\section*{How many guided modes fit in a vacuum trench?}

\textbf{Student.} A vacuum trench between solid walls has no dense core. What could guide light in it?

\textbf{Lecturer.} Guiding depends on which region has the larger index. Let me fix the premises. The trench occupies $|x|<w/2$ and has index 1. The walls fill $|x|>w/2$ and have the real index $n=1-\delta$ with $0<\delta<1$, so the vacuum is the region of larger index. Everything is nonmagnetic and unchanged along $y$, the direction of the trench line, and along $z$, the depth. The vacuum wavelength is $\lambda$, and $k=2\pi/\lambda$. Fields vary as $e^{-i\omega t}$ with $\omega=ck$. TE means that the electric field points along $y$:
\begin{equation}
E_y(x,z)=E(x)\,e^{i\beta z}.
\end{equation}
A guided mode is a nonzero profile $E(x)$ with real $\beta>0$ and finite $\int_{-\infty}^{\infty}|E|^2dx$. Proportional profiles count as one mode.

\textbf{Student.} You chose the profile. Does it satisfy Maxwell's equations?

\textbf{Lecturer.} It does if $E$ obeys one ordinary differential equation. Write $\nu(x)$ for the index, equal to 1 in the trench and $n$ in the walls. Faraday's law, $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, gives
\begin{equation}
H_x=-\frac{\beta}{\omega\mu_0}E\,e^{i\beta z},\qquad
H_z=\frac{1}{i\omega\mu_0}E'\,e^{i\beta z},\qquad H_y=0 .
\end{equation}
The $x$ and $z$ components of $\nabla\times\mathbf H=-i\omega\varepsilon_0\nu^2\mathbf E$ then read $0=0$. The $y$ component is
\begin{equation}
\frac{i}{\omega\mu_0}\left(E''-\beta^2E\right)=-i\omega\varepsilon_0\nu^2E .
\end{equation}
With $\omega^2\mu_0\varepsilon_0=k^2$ this becomes
\begin{equation}
E''+\left[k^2\nu(x)^2-\beta^2\right]E=0 .
\label{eq:wave}
\end{equation}
The tangential components $E_y$ and $H_z$ are continuous at each wall, so $E$ and $E'$ are continuous there.

\subsection*{Where can $\beta$ lie?}

\textbf{Student.} You will now tell me that $\beta$ lies between $nk$ and $k$. Why must it?

\textbf{Lecturer.} Start with the lower limit. If $\beta<nk$, the solution in a wall is a combination of a sine and a cosine of real argument. If $\beta=nk$, it is a linear function. Neither has a finite integral of $|E|^2$ over a half-infinite wall unless it vanishes there. But if it vanishes in a wall, then $E=E'=0$ at the interface, and uniqueness for a linear second-order equation makes $E$ zero everywhere. Hence $\beta>nk$. In the walls only the decaying exponential remains.

For the upper limit, multiply \eqref{eq:wave} by $E^*$ and integrate by parts. The boundary terms vanish because of the decay, which leaves
\begin{equation}
\int_{-\infty}^{\infty}|E'|^2dx+\int_{-\infty}^{\infty}\left(\beta^2-k^2\nu^2\right)|E|^2dx=0 .
\end{equation}
Suppose $\beta\ge k$. Both integrals are then nonnegative, so both vanish. The first makes $E$ constant, and a nonzero constant has no finite integral of $|E|^2$. Therefore
\begin{equation}
nk<\beta<k .
\end{equation}

\textbf{Student.} So the field oscillates inside and decays outside.

\textbf{Lecturer.} Yes, with two positive rates,
\begin{equation}
\kappa=\sqrt{k^2-\beta^2},\qquad \gamma=\sqrt{\beta^2-n^2k^2},\qquad
\kappa^2+\gamma^2=k^2(1-n^2).
\label{eq:circle}
\end{equation}
Inside, $E=A\cos\kappa x+B\sin\kappa x$. Outside, $E\propto e^{-\gamma|x|}$, with a separate factor for each wall.

\subsection*{Matching at the walls}

\textbf{Student.} I don't want to assume that the modes are even or odd.

\textbf{Lecturer.} Then we derive it. Continuity of $E$ and $E'$ requires $E'=-\gamma E$ at $x=w/2$ and $E'=\gamma E$ at $x=-w/2$. With $C=\cos(\kappa w/2)$ and $S=\sin(\kappa w/2)$, these conditions are
\begin{align}
-A\kappa S+B\kappa C&=-\gamma(AC+BS),\\
A\kappa S+B\kappa C&=\gamma(AC-BS).
\end{align}
Their sum and difference give
\begin{equation}
B(\kappa C+\gamma S)=0,\qquad A(\kappa S-\gamma C)=0 .
\label{eq:parity}
\end{equation}

\textbf{Student.} Both brackets could vanish together. Then $A$ and $B$ would be free, and you would have two modes at one $\beta$.

\textbf{Lecturer.} Try it. Multiply $\kappa C+\gamma S=0$ by $C$ and $\kappa S-\gamma C=0$ by $S$, and add. The terms in $\gamma$ cancel and leave $\kappa(C^2+S^2)=\kappa=0$, which contradicts $\kappa>0$. So exactly one bracket vanishes for a mode. Each mode is either even, with $B=0$, or odd, with $A=0$, and each allowed $\beta$ carries one mode.

\textbf{Student.} That still leaves two transcendental equations. I would have to draw curves to count the roots.

\textbf{Lecturer.} An angle joins them into one. By \eqref{eq:circle}, the point $(\kappa w/2,\gamma w/2)$ lies on a quarter circle, so set
\begin{equation}
\frac{\kappa w}{2}=\rho\cos\theta,\qquad \frac{\gamma w}{2}=\rho\sin\theta,\qquad
\rho=\frac{\pi w}{\lambda}\sqrt{1-n^2},\qquad 0<\theta<\frac{\pi}{2}.
\end{equation}
Each $\theta$ in this interval corresponds to one $\beta$ between $nk$ and $k$. The brackets in \eqref{eq:parity} become
\begin{align}
\kappa S-\gamma C&=\frac{2\rho}{w}\sin(\rho\cos\theta-\theta),\\
\kappa C+\gamma S&=\frac{2\rho}{w}\cos(\rho\cos\theta-\theta).
\end{align}
The sine vanishes at even multiples of $\pi/2$ and the cosine at odd multiples. Both families are therefore contained in
\begin{equation}
G(\theta)\equiv\rho\cos\theta-\theta=\frac{m\pi}{2},\qquad m\ \text{an integer},
\label{eq:mode}
\end{equation}
where even $m$ gives even modes and odd $m$ gives odd modes.

\subsection*{Counting without a graph}

\textbf{Student.} How do you know that there is one root for each $m$, and which $m$ are allowed?

\textbf{Lecturer.} The derivative settles the first point:
\begin{equation}
G'(\theta)=-\rho\sin\theta-1<0 .
\end{equation}
As $\theta$ rises from 0 to $\pi/2$, $G$ falls continuously from $\rho$ to $-\pi/2$. On the open interval it takes each value strictly between these limits once, and it takes neither limit. A root of \eqref{eq:mode} therefore exists precisely when
\begin{equation}
-\frac{\pi}{2}<\frac{m\pi}{2}<\rho .
\end{equation}
The left inequality excludes $m=-1$ and everything below it. What remains is
\begin{equation}
m=0,1,2,\ldots\quad\text{with}\quad m<u,\qquad
u=\frac{2\rho}{\pi}=\frac{2w}{\lambda}\sqrt{1-n^2}.
\end{equation}

\textbf{Student.} Then the count is the integer part of $u$, plus one for $m=0$.

\textbf{Lecturer.} That works unless $u$ is an integer. Let $M$ be the largest allowed $m$. Then $M<u\le M+1$, and the modes $0,\ldots,M$ number $M+1$. This is $u$ rounded up:
\begin{equation}
\boxed{N_{\mathrm{TE}}=\left\lceil\frac{2w}{\lambda}\sqrt{1-n^2}\right\rceil}
\label{eq:count}
\end{equation}
If $u$ is an integer, the candidate $m=u$ would need $\theta=0$, hence $\gamma=0$. Its field would not decay in the walls, so it is not guided. Your rule would count it.

\textbf{Student.} And a very narrow trench?

\textbf{Lecturer.} Since $u>0$, the value $m=0$ is allowed. Under these premises at least one TE mode is guided at any width.

\subsection*{The short estimate}

\textbf{Student.} I have seen $2w\sqrt{2\delta}/\lambda$ for the number of modes. That isn't even an integer.

\textbf{Lecturer.} It estimates the quantity inside the ceiling. Since $1-n^2=2\delta-\delta^2$,
\begin{equation}
u=u_0\sqrt{1-\frac{\delta}{2}},\qquad u_0=\frac{2w}{\lambda}\sqrt{2\delta}.
\end{equation}
The difference is
\begin{equation}
u_0-u=u_0\,\frac{\delta/2}{1+\sqrt{1-\delta/2}}<\frac{u_0\delta}{2},
\end{equation}
because the denominator exceeds 1. Rounding up gives $u\le N_{\mathrm{TE}}<u+1$, and $u<u_0$. Together,
\begin{equation}
-\frac{u_0\delta}{2}<N_{\mathrm{TE}}-u_0<1 .
\label{eq:bound}
\end{equation}
Divide by $u_0$: the ratio $N_{\mathrm{TE}}/u_0$ tends to 1 when $\delta\to0$ and $u_0\to\infty$ together. For a small number of modes, use \eqref{eq:count}.

\subsection*{A trench at an EUV wavelength}

\textbf{Student.} Give me numbers: a trench 64~nm wide in ruthenium, at a wavelength of 13.5~nm.

\textbf{Lecturer.} The formula needs the wall's index. I assume $\delta=0.1$ and no absorption, so the answer belongs to this model wall and is not a measured property of ruthenium. Then $n=0.9$ and
\begin{equation}
u=\frac{2\times 64}{13.5}\sqrt{1-(0.9)^2}=4.13,\qquad N_{\mathrm{TE}}=5.
\end{equation}

\textbf{Student.} I would round $u$ to 4. Convince me that the last mode is there.

\textbf{Lecturer.} Solve \eqref{eq:mode} for each $m$. The propagation constant and the decay length of the field in the wall follow from
\begin{equation}
\frac{\beta}{k}=\sqrt{1-(1-n^2)\cos^2\theta},\qquad
\frac1\gamma=\frac{w}{2\rho\sin\theta}.
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
\hline
$m$ & parity & $\theta$ (rad) & $\beta/k$ & $1/\gamma$ (nm)\\
\hline
0 & even & 1.36 & 0.9958 & 5.04\\
1 & odd & 1.14 & 0.9833 & 5.42\\
2 & even & 0.899 & 0.9625 & 6.30\\
3 & odd & 0.610 & 0.9340 & 8.61\\
4 & even & 0.143 & 0.9021 & 34.7\\
\hline
\end{tabular}
\end{center}

Every $\beta/k$ lies between $n$ and 1. The mode $m=4$ has the smallest $\theta$ and reaches farthest into the walls, but it still decays.

Which values of $m$ have a root, and how does the trench width change the count? The plot shows $2G(\theta)/\pi$ for the trench of 64 nm and for one half as wide, with $\lambda=13.5$ nm and $\delta=0.1$ held fixed; each crossing with a horizontal line at an integer $m$ is a guided mode. The curve for the full width starts just above $m=4$ and crosses all five lines, while the curve for half the width crosses only $m=0$, 1 and 2.

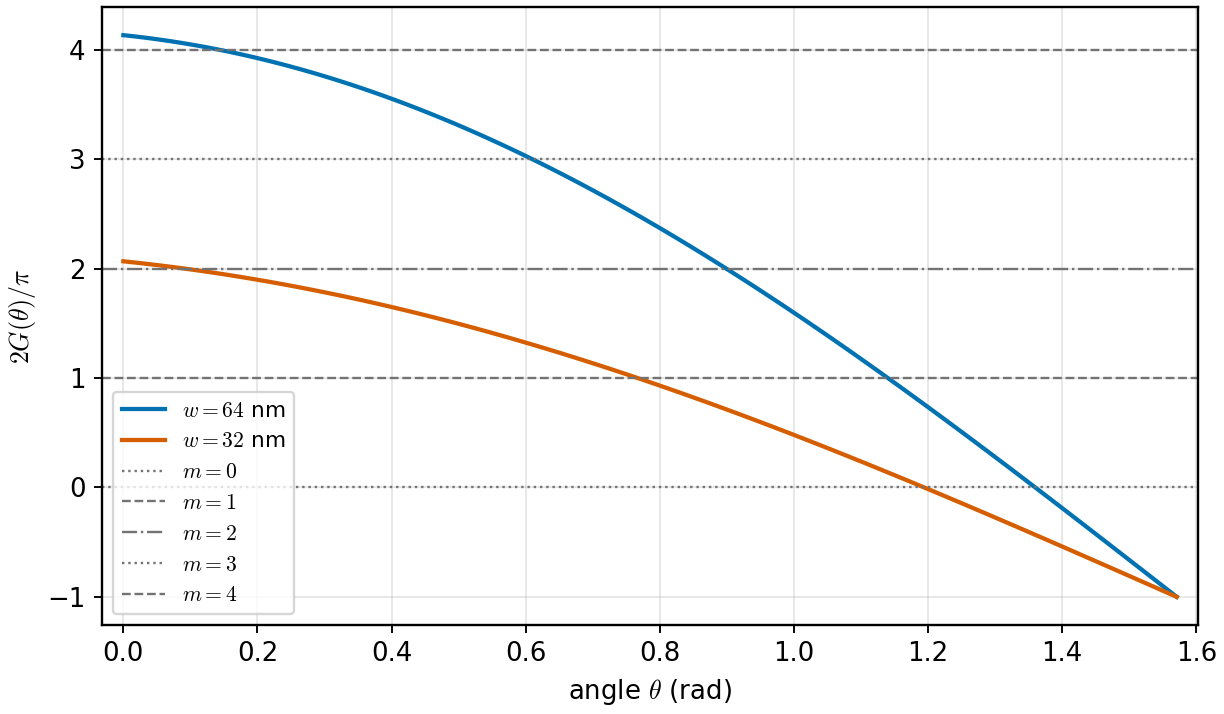

\textbf{Student.} How close is it to being lost?

\textbf{Lecturer.} Mode $m$ requires $u>m$, that is,
\begin{equation}
w>w_m=\frac{m\lambda}{2\sqrt{1-n^2}} .
\end{equation}
Here $w_4=61.9$~nm and $w_5=77.4$~nm, and the trench width lies between them. With $\lambda$ and $\delta$ fixed, narrowing the trench by 2.06~nm removes the mode $m=4$.

\textbf{Student.} And the short estimate?

\textbf{Lecturer.} It gives $u_0=4.24$. The count exceeds it by 0.76, which is within the bounds of \eqref{eq:bound}. Rounded up, $u_0$ gives 5 modes, the same count as \eqref{eq:count} for this trench.